# Uniform and pore-mouth poisoning of a porous catalyst wall

## Statement

A first-order reaction runs in a porous layer of depth $L$ with Thiele modulus $\phi>0$. A fraction $\alpha$ of the active sites is poisoned, with $0<\alpha<1$. Let $F$ be the rate of the poisoned layer divided by the rate of the fresh layer at the same surface concentration.

If the poison is spread **uniformly**,

$$F_u=\frac{\sqrt{1-\alpha}\,\tanh(\phi\sqrt{1-\alpha})}{\tanh\phi},\qquad F_u\to\sqrt{1-\alpha}\quad(\phi\to\infty).$$

If the poison fills the **pore mouth** completely to the depth $\alpha L$ and leaves the rest untouched,

$$F_m=\frac{\tanh[\phi(1-\alpha)]}{\tanh\phi\,\{1+\alpha\phi\tanh[\phi(1-\alpha)]\}},\qquad (1+\alpha\phi)\,F_m\to1\quad(\phi\to\infty,\ \alpha\text{ fixed}).$$

Both factors tend to $1-\alpha$ as $\phi\to0$, and $F_m<F_u$ for every $\phi>0$. A model with two unknown concentrations reproduces both formulas for all $\phi$ and $\alpha$.

## Premises and conventions

The setting is a V₂O₅-WO₃/TiO₂ monolith wall that takes up potassium equally from both faces. By symmetry no reactant crosses the mid-plane, so $L$ is half the wall thickness. The model rests on these premises:

- The reactant, NO, is consumed at the rate $kc$ per volume of fresh wall. The other reactants have uniform concentrations, which are absorbed in $k$.
- The wall is isothermal, and the effective diffusivity $D$ is constant and unchanged by potassium.
- The concentration at the face is fixed at $c_s$.
- A poisoned site is inactive, and the poison stays in place while the reactant profile is steady.

With $z=x/L$ measured from the face, $u=c/c_s$ and $\phi=L\sqrt{k/D}$, the steady balance is

$$u''=\phi^2a(z)\,u,\qquad u(0)=1,\qquad u'(1)=0.$$

Here $a(z)$ is the local fraction of active sites, with mean $1-\alpha$. The rate per face area, in units of $Dc_s/L$, is the flux through the face, $J=-u'(0)$.

## Proof of the general formulas

**Fresh wall.** For $a=1$ the solution is $u=\cosh[\phi(1-z)]/\cosh\phi$, so $J_0=\phi\tanh\phi$.

**Uniform poison.** For $a=1-\alpha$ the modulus $\phi$ is replaced by $\phi\sqrt{1-\alpha}$. Hence $J_u=\phi\sqrt{1-\alpha}\tanh(\phi\sqrt{1-\alpha})$, and division by $J_0$ gives $F_u$.

**Pore-mouth poison.** In the dead part, $0<z<\alpha$, the flux $J_m$ is constant, so the concentration at the front is $u(\alpha)=1-\alpha J_m$. The live part has length $1-\alpha$ and draws the flux $J_m=u(\alpha)\,\phi\tanh[\phi(1-\alpha)]$. Eliminating $u(\alpha)$,

$$J_m=\frac{\phi\tanh[\phi(1-\alpha)]}{1+\alpha\phi\tanh[\phi(1-\alpha)]},$$

and division by $J_0$ gives $F_m$.

**Limits.** At large $\phi$ each hyperbolic tangent tends to 1, which gives the two limits of the statement. At small $\phi$ the expansion $\tanh x=x-x^3/3+\dots$ gives

$$F_u=(1-\alpha)\left[1+\frac{\alpha\phi^2}{3}+\dots\right],\qquad F_m=(1-\alpha)\left[1+\frac{\alpha(2\alpha-1)\phi^2}{3}+\dots\right].$$

**Ordering.** For continuous, piecewise smooth $v$ with $v(0)=1$, define

$$E_a[v]=\int_0^1\left(v'^2+\phi^2a\,v^2\right)dz.$$

Write $v=u+w$, where $u$ solves the balance and $w(0)=0$. Integration by parts turns the cross term into $2[u'w]_0^1=0$, so $E_a[v]=E_a[u]+\int_0^1(w'^2+\phi^2a\,w^2)\,dz\ge E_a[u]$. The same integration gives $E_a[u]=[uu']_0^1=J$. The true rate is therefore the minimum of $E_a$.

Now insert the profile $u_u$ of the uniformly poisoned wall into the functional for pore-mouth poison. Since $u_u^2$ decreases with depth, its mean over $\alpha<z<1$ is below its mean over the whole layer:

$$\int_\alpha^1u_u^2\,dz<(1-\alpha)\int_0^1u_u^2\,dz.$$

The trial value is thus below $J_u$, and $J_m$ is no larger than the trial value. Hence $J_m<J_u$ and $F_m<F_u$.

## The two-node model

Divide the layer at $z=\alpha$ into two segments of lengths $\alpha$ and $1-\alpha$. The unknowns are the concentration $u_1$ at the division and $u_2$ at the mid-plane. The two segments have constant local moduli $p_1$ and $p_2$, where $p^2=\phi^2a$.

In a segment of length $d$ with end values $u_L$ and $u_R$, use the two basis functions that solve $u''=p^2u$:

$$u(\xi)=\frac{u_L\sinh[p(d-\xi)]+u_R\sinh(p\xi)}{\sinh(pd)},\qquad0\le\xi\le d.$$

Differentiation gives the flux into the left end and the flux out of the right end:

$$j_L=p\left[\frac{u_L}{\tanh pd}-\frac{u_R}{\sinh pd}\right],\qquad j_R=p\left[\frac{u_L}{\sinh pd}-\frac{u_R}{\tanh pd}\right].$$

Let $t_1=\tanh(p_1\alpha)$, $s_1=\sinh(p_1\alpha)$, $t_2=\tanh[p_2(1-\alpha)]$ and $s_2=\sinh[p_2(1-\alpha)]$. Continuity of flux at the first node and zero flux at the second give

$$\begin{pmatrix}p_1/t_1+p_2/t_2&-p_2/s_2\\-p_2/s_2&p_2/t_2\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=\begin{pmatrix}p_1/s_1\\0\end{pmatrix}.$$

The second row gives $u_2=u_1t_2/s_2$. Since $1/t_2-t_2/s_2^2=t_2$, the first row becomes $(p_1/t_1+p_2t_2)u_1=p_1/s_1$. The face flux is $J=p_1/t_1-p_1u_1/s_1$, and $1/t_1^2-1/s_1^2=1$ reduces it to

$$\boxed{J=p_1\,\frac{p_1t_1+p_2t_2}{p_1+p_2t_1t_2}}$$

This one expression contains all three walls:

- **Fresh:** $p_1=p_2=\phi$. The addition theorem of the hyperbolic tangent gives $J=\phi\tanh\phi$.
- **Uniform poison:** $p_1=p_2=\phi\sqrt{1-\alpha}$. The same theorem gives $J_u$.
- **Pore-mouth poison:** $p_2=\phi$ and $p_1\to0$. Then $t_1/p_1\to\alpha$, and $J\to p_2t_2/(1+\alpha p_2t_2)=J_m$.

The model agrees with the general formulas without discretisation error, because its basis functions solve the balance inside each segment and the nodal equations supply the remaining conditions.

## Numbers

Take a model wall with assumed values $L=$ 0.15 mm, $D=$ 0.01 cm²/s, $k=$ 400 s⁻¹ and $\alpha=$ 0.25. Its modulus is $\phi=$ 3.00.

For pore-mouth poison, $p_1\to0$ turns both $p_1/t_1$ and $p_1/s_1$ into $1/\alpha$. The equations are

$$\begin{pmatrix}7.07&-0.639\\-0.639&3.07\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=\begin{pmatrix}4.00\\0\end{pmatrix}.$$

Their solution is $u_1=$ 0.577 and $u_2=$ 0.120. The flux is $J_m=(1-u_1)/\alpha=$ 1.69, against $J_0=$ 2.99 for the fresh wall and $J_u=$ 2.57 for uniform poison.

The table compares the matrix solution with the general formulas. Its first and last rows use the same $\alpha$ with $k$ divided and multiplied by 100, which changes $\phi$ by a factor of 10.

| $\phi$ | $F_u$, two nodes | $F_u$, general | $F_m$, two nodes | $F_m$, general | $1/(1+\alpha\phi)$ |
|---|---|---|---|---|---|
| 0.300 | 0.7554 | 0.7554 | 0.7472 | 0.7472 | 0.9302 |
| 3.00 | 0.8607 | 0.8607 | 0.5670 | 0.5670 | 0.5714 |
| 30.0 | 0.8660 | 0.8660 | 0.1176 | 0.1176 | 0.1176 |

The limiting values for this $\alpha$ are $1-\alpha=$ 0.7500 and $\sqrt{1-\alpha}=$ 0.8660. From the first row to the last, $F_u$ moves from near the first value to the second, while $F_m$ falls and approaches $1/(1+\alpha\phi)$.

The Thiele modulus $\phi$ is varied in the plot at fixed $\alpha=$ 0.25, with $F_u$, $F_m$ and the limiting form $1/(1+\alpha\phi)$ as curves. The two factors start together near $1-\alpha$ and separate as $\phi$ grows: $F_u$ rises slightly to a plateau, while $F_m$ joins the limiting form and falls towards zero.

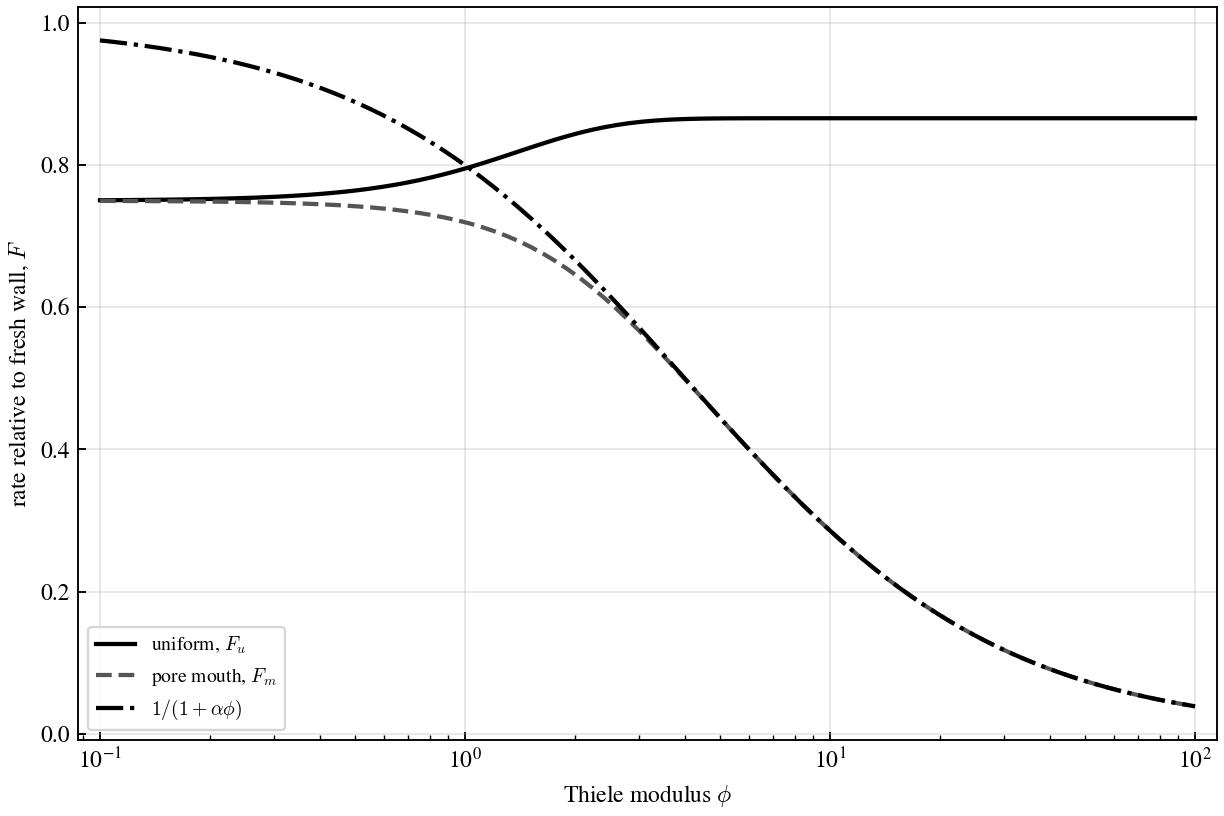

## Consequence for inferring the poisoned fraction

At fixed $\phi$ both factors decrease as $\alpha$ grows. For uniform poison, $J_u$ increases with $1-\alpha$. For pore-mouth poison,

$$\frac1{J_m}=\alpha+\frac1{\phi\tanh[\phi(1-\alpha)]},$$

and both terms increase with $\alpha$. Each factor runs from 1 at $\alpha=0$ to 0 as $\alpha\to1$, so a value of $F$ between 0 and 1 fixes one $\alpha$ for each assumed pattern. Because $F_m<F_u$, the pore-mouth pattern needs less poison for the same loss.

For a made-up reading $F=$ 0.8 at $\phi=$ 3.00, numerical inversion gives $\alpha=$ 0.346 for uniform poison and $\alpha=$ 0.0827 for pore-mouth poison. If the pattern is unknown, this single reading does not determine $\alpha$.